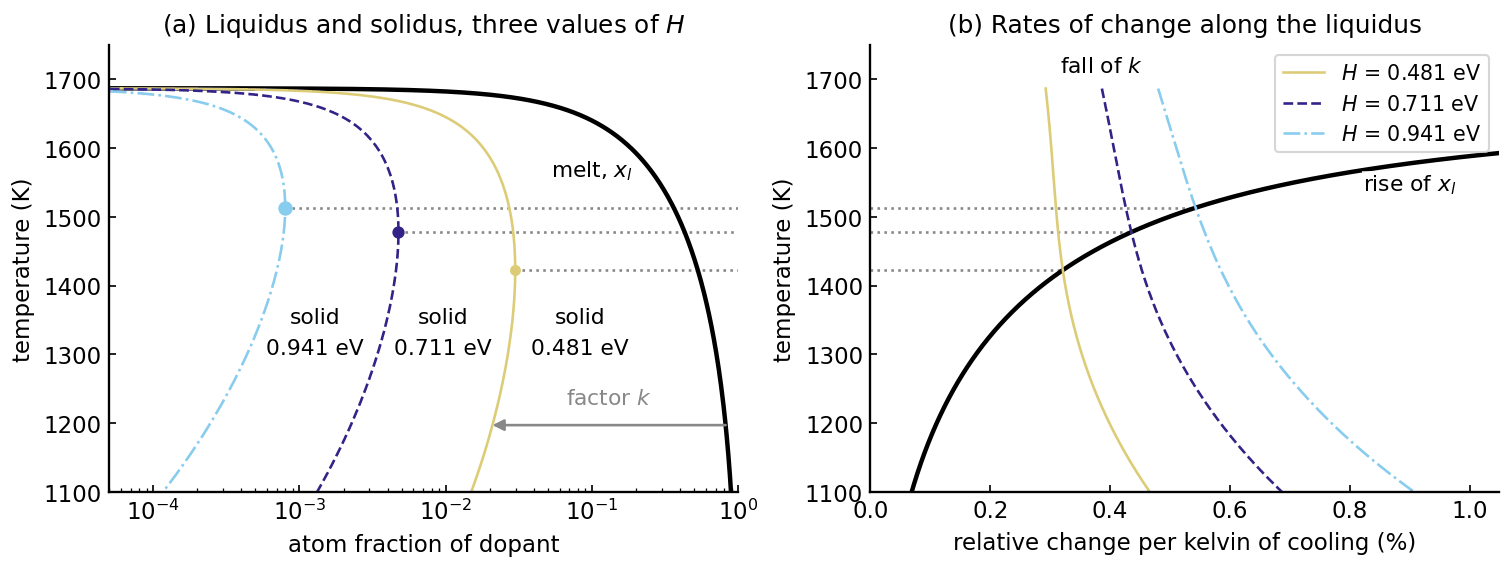

Imagine being paid a share of a firm's income. The income grows every year, while your share shrinks. Your pay peaks in the year when the two percentages match: income up by as much as your share is down.

A crystal of silicon touching a melt of silicon and a foreign element, the dopant, is in the same position. The black curve in panel (a) is the income: the fraction $x_l$ of dopant atoms in the melt, which grows as the pair cools. The share is $k$, the dopant fraction in the solid divided by that in the melt. It shrinks on cooling, mainly because each dopant atom needs energy $H$ to move from melt to solid, and heat supplies it less readily in the cold. The curves come from a model with numbers broadly like those of antimony in silicon, and $H$ is set to three trial values.

The solid's dopant content is the product $k\,x_l$. Panel (b) shows the contest between its two factors, in percent per kelvin of cooling. Near the top, the black curve runs off to the right: the melt starts with no dopant at all, so its first gains are enormous in percentage terms. Further down they dwindle, until the black curve meets a coloured one. Follow the dotted line from that crossing across to panel (a), and you arrive at the point where the solid of the same colour holds the most dopant it ever will.

Below the crossing, the sideways gap between the curves tells you how fast the solid's content drops. At 1300 K, the melt gains about 0.18% per kelvin, while the light blue share loses about 0.67%. The difference, 0.49%, means that ten kelvin of cooling cost this solid roughly 5% of its dopant content. For yellow, the gap is only about 0.17%, so the cost is a little under 2%. That is why the light blue curve in panel (a) leans back so much more strongly at this height.

Now suppose the light blue solid accepted twice as much dopant at every temperature. Its curve in panel (a) would slide to the right, because equal factors are equal distances on that axis. But its turning point would stay at exactly the same height. Doubling a share throughout doesn't change the percentage by which it shrinks, so nothing in panel (b) would move.

To shift the peak up or down, you have to change how quickly the share falls. A larger $H$ does this: it pushes the coloured curve in panel (b) to the right, where it meets the black one higher up. So, of these three solids, the one that can hold the least dopant reaches its best at the highest temperature.

Time and hardware: the calculation behind this took 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
